# Asakura–Oosawa depletion pair potential

Two hard spheres in an ideal gas of particles that cannot enter them attract each other when the gap between their surfaces is narrower than one particle diameter. The potential of this attraction is minus the osmotic pressure of the particles times the overlap volume of the two regions from which the spheres exclude the particle centres.

## Model and conventions

The hard spheres, called droplets below, are rigid and have diameter $\sigma$. The other particles, the depletants, have diameter $d=q\sigma$, where $q>0$ is the size ratio. The centre of a depletant cannot come closer to the centre of a droplet than

$$a=\frac{\sigma+d}{2}=\frac{\sigma(1+q)}{2},$$

nor closer than $d/2$ to a flat hard wall. The sphere of radius $a$ around a droplet centre is its *exclusion sphere*. The depletants are ideal: they do not interact with one another. The solvent is a structureless background, and all particles obey classical statistics.

The depletants are exchanged with a reservoir that contains no droplets and has temperature $T$ and number density $n_r$. With $\beta=1/(k_BT)$, the reservoir packing fraction and osmotic pressure are

$$\eta_r=\frac{\pi}{6}d^3n_r,\qquad p_r=n_rk_BT. \tag{1}$$

The distance between two droplet centres is $r$, and the gap between their surfaces is $h=r-\sigma$. For a droplet near a wall, $h$ is the gap between its surface and the wall. Potentials are zero at infinite separation. A force $f$ is counted positive in the direction of increasing separation, so that $f<0$ means attraction.

## Result

**Two droplets.** The effective pair potential $u$ is infinite for $r<\sigma$ and zero for $r\ge\sigma(1+q)$. For $\sigma\le r\le\sigma(1+q)$,

$$\boxed{\;\beta u(r)=-\eta_r\frac{(1+q)^3}{q^3}\left[1-\frac{3x}{2}+\frac{x^3}{2}\right],\qquad x=\frac{r}{\sigma(1+q)}\;} \tag{2}$$

The bracket equals $(1-x)^2(2+x)/2$. With the reduced gap $t=h/d$, one has $x=(1+qt)/(1+q)$, and Eq. (2) becomes

$$\beta u=-\eta_r(1-t)^2\left(1+\frac{3}{2q}+\frac t2\right),\qquad 0\le t\le1. \tag{3}$$

The force in this range is

$$f=-\frac{du}{dr}=-\pi p_r\left(a^2-\frac{r^2}{4}\right)=-\frac{\pi}{4}p_r(d-h)(2\sigma+d+h). \tag{4}$$

It is attractive for $0\le h<d$, and both $u$ and $f$ go continuously to zero at $h=d$. The minimum of the potential therefore lies at contact:

$$\beta u(\sigma)=-\eta_r\left(1+\frac{3}{2q}\right). \tag{5}$$

The range of the attraction is set by the depletant diameter. At a given size ratio, its depth is proportional to the reservoir packing fraction.

**Droplet and flat wall.** The potential $u_w$ is zero for $h\ge d$. For $0\le h\le d$,

$$\beta u_w=-\eta_r(1-t)^2\left(1+\frac3q+2t\right),\qquad \beta u_w\big|_{h=0}=-\eta_r\left(1+\frac3q\right). \tag{6}$$

Dividing Eq. (6) by Eq. (3) at the same gap, with $t<1$, gives

$$\frac{u_w}{u}=2-\frac{2q(1-t)}{3+2q+qt}. \tag{7}$$

The ratio falls short of 2 by less than $2q/3$. For small $q$ the well at a wall is thus about twice as deep as the well between two droplets.

## Magnitudes in a model emulsion

As a model of silicone oil droplets in a solution of sodium dodecyl sulfate (SDS) micelles, take the droplets as hard spheres and the micelles as ideal depletants, with no electrostatic or dispersion forces. The assumed parameters are a droplet diameter of 400 nm, a micelle diameter of 5 nm, an aggregation number $\nu$ of 60, and a concentration $c_0$ of free surfactant of 8 mol/m³. The free surfactant is counted as part of the solvent, and all four parameters are held fixed. The numbers that follow belong to this model.

At a total surfactant concentration $c>c_0$ in the reservoir, the micelle density is

$$n_r=\frac{N_A(c-c_0)}{\nu},$$

where $N_A$ is the Avogadro constant. The size ratio is 0.0125. At 300 K, Eqs. (1) and (4)–(6) give the following values, with depths and forces taken at contact.

| $c$ (mol/m³) | $\eta_r$ | $p_r$ (Pa) | Pair depth ($k_BT$) | Wall depth ($k_BT$) | Pair attraction $-f$ (N) |
|---|---|---|---|---|---|
| 20 | 0.00788 | 499 | 0.954 | 1.90 | 1.58 × 10⁻¹² |
| 40 | 0.0210 | 1330 | 2.54 | 5.07 | 4.21 × 10⁻¹² |
| 60 | 0.0342 | 2160 | 4.13 | 8.23 | 6.83 × 10⁻¹² |

In each row the wall depth is 1.992 times the pair depth, and the pair depth in units of $k_BT$ is 121 times the packing fraction. By Eq. (5) the pair depth reaches $k_BT$ at $\eta_r=2q/(2q+3)$. Here that is a packing fraction of 0.00826, or a surfactant concentration of 20.6 mol/m³.

The plot below shows the pair potential of Eq. (3) against the reduced gap $t=h/d$ for the three concentrations of the table, together with the wall potential of Eq. (6) at 60 mol/m³, all at $q$ = 0.0125. Adding surfactant deepens the well but leaves its range unchanged: every curve rises from its minimum at contact and reaches zero with zero slope at a gap of one micelle diameter, 5 nm. At the same concentration, the wall potential is almost twice the pair potential throughout this range.

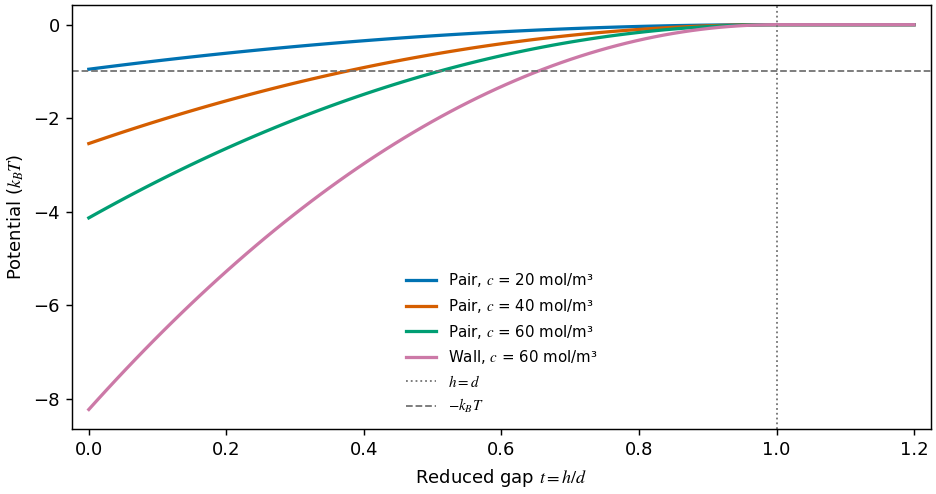

## First derivation: partition function and free volume

This route sums over all depletant configurations at fixed droplet positions and obtains the potential as a free energy.

### Summing out the depletants

Let $\phi(\mathbf s)$ be the potential energy of a depletant centred at $\mathbf s$. It is infinite inside any exclusion sphere and zero elsewhere. Let $V$ be the volume open to depletant centres when no droplets are present. Because the depletants do not interact, the energy of $N$ of them is $\sum_k\phi(\mathbf s_k)$, and the configuration integral is the $N$th power of a one-particle integral,

$$V_f=\int_V e^{-\beta\phi(\mathbf s)}\,d^3s. \tag{8}$$

The integrand is 1 where a depletant centre may lie and 0 where it may not, so $V_f$ is the *free volume*.

Let $\zeta$ be the activity of the depletants. It has the dimension of a number density and contains the chemical potential, the momentum integral and any internal degrees of freedom. The grand partition function is

$$\Xi=\sum_{N=0}^{\infty}\frac{\zeta^NV_f^N}{N!}=e^{\zeta V_f}, \tag{9}$$

and the mean number of depletants is

$$\langle N\rangle=\zeta\frac{\partial\ln\Xi}{\partial\zeta}=\zeta V_f. \tag{10}$$

In the reservoir the whole volume is free, so Eq. (10) applied there gives $\zeta=n_r$. The dispersion has the same activity as the reservoir with which it is in equilibrium. The grand potential of its depletants is therefore

$$\Omega=-k_BT\ln\Xi=-p_rV_f. \tag{11}$$

The probability of a non-overlapping arrangement of droplets, whatever the positions of the depletants, is proportional to $\Xi=e^{-\beta\Omega}$. Hence $\Omega$ acts as the potential energy of the droplets. For two droplets far from any wall, the effective pair potential is

$$u(r)=\Omega(r)-\Omega(\infty),\qquad r\ge\sigma. \tag{12}$$

### Reduction to an overlap volume

Let $\chi_i(\mathbf s)$ equal 1 inside the exclusion sphere of droplet $i$ and 0 outside. Then

$$e^{-\beta\phi}=(1-\chi_1)(1-\chi_2)=1-\chi_1-\chi_2+\chi_1\chi_2.$$

Integration over $V$ gives

$$V_f=V-2v_a+V_{\rm ov}(r),\qquad v_a=\frac{4\pi}{3}a^3, \tag{13}$$

where $V_{\rm ov}$ is the volume common to the two exclusion spheres. The first two terms do not depend on $r$, and $V_{\rm ov}=0$ for $r\ge2a$. Equations (11)–(13) give

$$u(r)=-p_rV_{\rm ov}(r). \tag{14}$$

### Volume of the lens

A plane cuts a cap of height $\ell$, with $0\le\ell\le2a$, from a sphere of radius $a$. The slice at coordinate $y$ along the axis of the cap, measured from the centre of the sphere, is a disc of area $\pi(a^2-y^2)$. The volume of the cap is

$$V_{\rm cap}(\ell)=\int_{a-\ell}^{a}\pi(a^2-y^2)\,dy=\frac{\pi}{3}\ell^2(3a-\ell). \tag{15}$$

For $r<2a$ the common region of the exclusion spheres is a lens. The plane midway between the centres divides it into two equal caps of height $\ell=a-r/2$. Since $2a=\sigma(1+q)$, the variable of Eq. (2) is $x=r/(2a)$, and $\ell=a(1-x)$. Thus

$$V_{\rm ov}=\frac{2\pi}{3}a^3(1-x)^2(2+x)=v_a\left[1-\frac{3x}{2}+\frac{x^3}{2}\right]. \tag{16}$$

The prefactor of $-\beta u$ is

$$n_rv_a=\frac{\pi}{6}d^3n_r\left(\frac{2a}{d}\right)^3=\eta_r\frac{(1+q)^3}{q^3}. \tag{17}$$

Inserting Eqs. (16) and (17) into Eq. (14) proves Eq. (2). At contact $x=1/(1+q)$, and

$$(1+q)^3-\frac32(1+q)^2+\frac12=q^3+\frac32q^2.$$

Multiplication by $-\eta_r/q^3$ gives Eq. (5).

### Droplet and wall

The wall excludes depletant centres from a layer of thickness $d/2$. The droplet centre lies at a distance $\sigma/2+h$ from the wall, so its signed distance from the boundary plane of that layer is

$$b=\frac{\sigma-d}{2}+h. \tag{18}$$

For $h<d$ the exclusion sphere reaches beyond this plane by $\ell=a-b=d-h$. The cap beyond the plane is already closed to depletant centres, so the droplet removes the volume $v_a-V_{\rm cap}(d-h)$ from $V$ in place of $v_a$. By Eqs. (11) and (15),

$$u_w=-p_rV_{\rm cap}(d-h)=-\frac{\pi}{6}p_r(d-h)^2(3\sigma+d+2h). \tag{19}$$

Substituting $h=td$, $\sigma=d/q$ and Eq. (1) proves Eq. (6).

The limit 2 in Eq. (7) can be read from Eq. (15). As $\ell/a\to0$, the cap volume approaches $\pi a\ell^2$. One cap of height $d-h$ then holds twice the volume of two caps of height $(d-h)/2$.

## Second derivation: diffusion and force balance

This route finds the steady distribution of the depletants from their equation of motion and adds up the forces they exert on one droplet. The potential is then obtained as mechanical work, without a partition function or an overlap volume.

### A smooth repulsion

To give the force a definite value at each point, replace the hard exclusion by a smooth, non-increasing potential $w(s)$, where $s$ is the distance between the centres of a depletant and a droplet. Let $w$ equal a finite height $w_0$ for $s\le a-\varepsilon$ and vanish for $s\ge a$. The hard sphere is the limit $\varepsilon\to0$, $\beta w_0\to\infty$, which is taken after the force has been written down.

Hold droplet 1 at the origin and droplet 2 at distance $r$ on the positive $z$ axis. A depletant at $\mathbf s$, at distances $s_1$ and $s_2$ from the two centres, has the potential energy

$$\phi(\mathbf s)=w(s_1)+w(s_2).$$

### The steady density

Each depletant moves independently through the resting solvent by overdamped Brownian motion. Its mobility $M>0$ may depend on position, and its diffusion coefficient is $Mk_BT$ by the Einstein relation. With $n(\mathbf s)$ the local number density, diffusion and drift together give the flux

$$\mathbf j=-M\left(k_BT\,\nabla n+n\,\nabla\phi\right). \tag{20}$$

In a steady state $\nabla\cdot\mathbf j=0$. This equation is to be solved in a large connected region around the droplets. On part of its boundary the region is open to the reservoir, where $\phi=0$ and $n=n_r$. No flux passes through the rest of the boundary.

Define $\psi$ by $n=n_re^{-\beta\phi}\psi$. The two terms that contain $\nabla\phi$ cancel in Eq. (20), leaving

$$\mathbf j=-Mk_BT\,n_re^{-\beta\phi}\,\nabla\psi.$$

Multiply $\nabla\cdot\mathbf j=0$ by $\psi-1$ and integrate by parts. The surface term vanishes, because $\psi=1$ on the open boundary and the normal flux is zero on the closed one. What remains is

$$\int M e^{-\beta\phi}\,|\nabla\psi|^2\,d^3s=0.$$

The weight $Me^{-\beta\phi}$ is positive, so $\psi$ is constant, and the reservoir fixes the constant at 1. The flux therefore vanishes, and the steady density is

$$n(\mathbf s)=n_r\,g(s_1)\,g(s_2),\qquad g(s)=e^{-\beta w(s)}. \tag{21}$$

### The force on one droplet

Let $\mathbf e$ be the unit vector from the centre of droplet 1 towards a depletant. The droplet exerts the force $-w'(s_1)\,\mathbf e$ on the depletant. By Newton's third law the depletant exerts $w'(s_1)\,\mathbf e$ on the droplet, which points away from the depletant because $w'\le0$. The mean force of all depletants on droplet 1 is

$$\mathbf F_1=\int n(\mathbf s)\,w'(s_1)\,\mathbf e\,d^3s.$$

Insert Eq. (21) and use $g\,w'=-k_BT\,g'$:

$$\mathbf F_1=-p_r\int g'(s_1)\,g(s_2)\,\mathbf e\,d^3s. \tag{22}$$

Write $d^3s=s_1^2\,ds_1\,d\omega$, with $d\omega$ the element of solid angle. The function $g'(s_1)$ is non-negative and is confined to the layer $a-\varepsilon\le s_1\le a$. Its integral across the layer is $1-e^{-\beta w_0}$. In the hard limit it is thus a unit weight concentrated at $s_1=a$, whatever the shape of $w$.

The factor $g(s_2)$ lies between 0 and 1. On the sphere $s_1=a$ it tends to 1 where $s_2>a$ and to 0 where $s_2<a$. The circle $s_2=a$ that separates these parts subtends zero solid angle. By dominated convergence,

$$\mathbf F_1=-p_r\,a^2\int_{s_2>a}\mathbf e\,d\omega. \tag{23}$$

The depletants therefore press with the uniform normal pressure $p_r$ on the exposed part of the exclusion sphere. The part that lies inside the other exclusion sphere carries no load.

### The unbalanced pressure

Let $\theta$ be the angle between $\mathbf e$ and the $z$ axis. On the exclusion sphere of droplet 1, the law of cosines gives

$$s_2^2=a^2+r^2-2ar\cos\theta.$$

The condition $s_2>a$ is therefore

$$\cos\theta<\frac{r}{2a}=x.$$

For $x>1$ the whole sphere is exposed, and the integral of $\mathbf e$ over all directions is zero. For $x<1$ the exposed directions are $\theta_0<\theta\le\pi$, with $\cos\theta_0=x$. The components perpendicular to the axis cancel by symmetry, and the axial component is

$$F_{1z}=-2\pi p_ra^2\int_{\theta_0}^{\pi}\cos\theta\,\sin\theta\,d\theta=\pi p_ra^2\sin^2\theta_0. \tag{24}$$

It is positive, so droplet 1 is pushed towards droplet 2. By mirror symmetry, droplet 2 feels the opposite force. In the sign convention for $f$,

$$f(r)=-\pi p_ra^2(1-x^2), \tag{25}$$

which is Eq. (4). The magnitude of the force is the osmotic pressure times the area of a disc of radius $a\sin\theta_0$, the disc bounded by the circle in which the two exclusion spheres intersect.

### The work of approach

Bring droplet 2 in from infinity quasistatically, so that the density has the steady form (21) at each separation. The external force needed is $-f$, and the work it does defines the potential:

$$u(r)=\int_r^{2a}f(r')\,dr'.$$

With $r'=2ay$, Eq. (25) gives

$$u(r)=-2\pi p_ra^3\int_x^1(1-y^2)\,dy=-\frac{4\pi}{3}p_ra^3\left[1-\frac{3x}{2}+\frac{x^3}{2}\right]. \tag{26}$$

By Eq. (1) and $2a/d=(1+q)/q$, the factor $4\pi\beta p_ra^3/3$ equals $\eta_r(1+q)^3/q^3$. This proves Eq. (2) a second time.

### Droplet and wall

Replace the repulsion of droplet 2 by a smooth repulsion from the wall, and let the $z$ axis point towards the wall. The steps leading to Eq. (23) are unchanged. In the hard limit a point of the exclusion sphere is exposed if it lies farther than $d/2$ from the wall, that is, if $\sigma/2+h-a\cos\theta>d/2$. Hence $\cos\theta_0=b/a$, with $b=(\sigma-d)/2+h$.

Since $a-b=d-h$ and $a+b=\sigma+h$, Eq. (24) gives, for $0\le h\le d$,

$$f_w=-\pi p_r(a^2-b^2)=-\pi p_r(d-h)(\sigma+h). \tag{27}$$

The work of approach is the integral of $f_w$ over gaps $h'$ from $h$ to $d$. With $y=d-h'$,

$$u_w=-\pi p_r\int_0^{d-h}y\,(\sigma+d-y)\,dy=-\frac{\pi}{6}p_r(d-h)^2(3\sigma+d+2h),$$

which is Eq. (6).

## What each route assumes

### Premises common to both

1. **Rigid geometry.** The droplets are spheres of fixed diameter, and the wall is flat. The depletants have a single fixed size.
2. **Hard exclusion.** Exclusion is the sole interaction of a depletant with a droplet or wall. The droplets interact directly with each other and with the wall through their hard cores alone.
3. **Ideal depletants.** The depletants have no mutual interaction and may overlap one another. Their diameter enters through their exclusion from droplets and walls, and $\eta_r$ is the dimensionless density defined by Eq. (1).
4. **A passive solvent.** The solvent contributes neither a separation-dependent free energy nor a net force on a resting droplet.
5. **A uniform reservoir.** The temperature and the density $n_r$ are fixed and do not change when the droplets move.

Neither route expands in $q$ or in $\eta_r$. Under these premises, Eqs. (2) and (6) hold for any $q>0$ and any $\eta_r$, for an isolated pair and for a single droplet at a wall respectively.

### Premises and consequences of the first route

The first route assumes that the depletants are in grand canonical equilibrium for each droplet arrangement. It needs no equation of motion. Ideality enters when the configuration integral is factorised in Eq. (9), and hardness enters when the integral (8) is read as a volume.

**Reservoir and dispersion densities.** By Eq. (10), the mean depletant density in the dispersion is $n_rV_f/V$. The density in Eq. (2) is that of the reservoir, which equals the number of depletants per unit *free* volume.

**A closed system.** The exchange of particles can be replaced by a thermodynamic limit. For a fixed number $N$ of depletants, the partition function is proportional to $V_f^N$. With $V_\infty=V-2v_a$, the Helmholtz free energy relative to infinite separation is

$$u_N=-Nk_BT\ln\left(1+\frac{V_{\rm ov}}{V_\infty}\right). \tag{28}$$

As $V_\infty\to\infty$ at fixed $N/V_\infty=n_r$, this tends to Eq. (14). The entropy change at fixed $N$ and geometry is $\Delta S=-\partial u_N/\partial T=-u_N/T$. Thus $u_N=-T\Delta S$: the attraction comes from the entropy that the depletants gain, with no change in their energy.

**More than two droplets.** For $K$ droplets far from any wall, expanding $\prod_i(1-\chi_i)$ in Eq. (8) gives

$$\Omega=-p_r(V-Kv_a)+\sum_{i<j}u(r_{ij})+p_r\sum_{i<j<k}V_{ijk}-\dots, \tag{29}$$

where $r_{ij}$ is a centre distance and $V_{ijk}$ is the volume common to three exclusion spheres. Using Eq. (2) as the whole interaction of a dispersion requires the further premise that these triple overlaps vanish.

Suppose that a point lies inside three exclusion spheres, and let $\mathbf v_1,\mathbf v_2,\mathbf v_3$ be the vectors from it to their centres. Each is shorter than $a$, and the centres are at least $\sigma$ apart. Hence

$$3\sigma^2\le\sum_{i<j}|\mathbf v_i-\mathbf v_j|^2=3\sum_i|\mathbf v_i|^2-\Big|\sum_i\mathbf v_i\Big|^2<9a^2.$$

A triple overlap thus requires $a>\sigma/\sqrt3$. The triple term and all higher terms of Eq. (29) vanish in every arrangement if

$$q\le\frac{2}{\sqrt3}-1, \tag{30}$$

a bound whose value is 0.155. The bound is sharp. The centroid of three mutually touching droplets lies at distance $\sigma/\sqrt3$ from each centre, so for larger $q$ it is inside all three exclusion spheres. The model emulsion, with a size ratio of 0.0125, satisfies Eq. (30), and its interaction away from walls is a sum of pair potentials.

### Premises and consequences of the second route

The second route assumes a dynamics: independent overdamped motion in a resting solvent, with the Einstein relation between diffusion and mobility. Temperature enters through that relation. Ideality enters through the flux (20), which is linear in $n$ and contains no force from other depletants. The mobility drops out of Eq. (21), so a change of mobility near a droplet leaves the result unchanged.

The route also assumes a steady state with a single reservoir and no imposed flow. The droplets are held fixed while the force is evaluated and are moved quasistatically when the work is evaluated. Equation (25) is accordingly the mean force between resting droplets.

Finally, the route treats the hard core as the limit of a steep repulsion, and Eq. (23) shows that this limit does not depend on the shape of $w$. It yields the distribution of the load over the exclusion sphere as well as the total force.

### Why the two potentials coincide

The first route defines $u$ as a free energy, and the second defines it as work. Equations (8)–(11) remain valid for the smooth repulsion, for which they give

$$\Omega=-p_r\int g(s_1)\,g(s_2)\,d^3s.$$

Let $\mathbf R_1$ be the position of droplet 1. Since $s_1=|\mathbf s-\mathbf R_1|$, its gradient with respect to $\mathbf R_1$ is $-\mathbf e$. Therefore

$$-\frac{\partial\Omega}{\partial\mathbf R_1}=-p_r\int g'(s_1)\,g(s_2)\,\mathbf e\,d^3s=\mathbf F_1,$$

by comparison with Eq. (22). The mean force of the second route is minus the gradient of the grand potential of the first, already before the hard limit is taken. Both potentials vanish at infinite separation, so they are equal at every $r\ge\sigma$.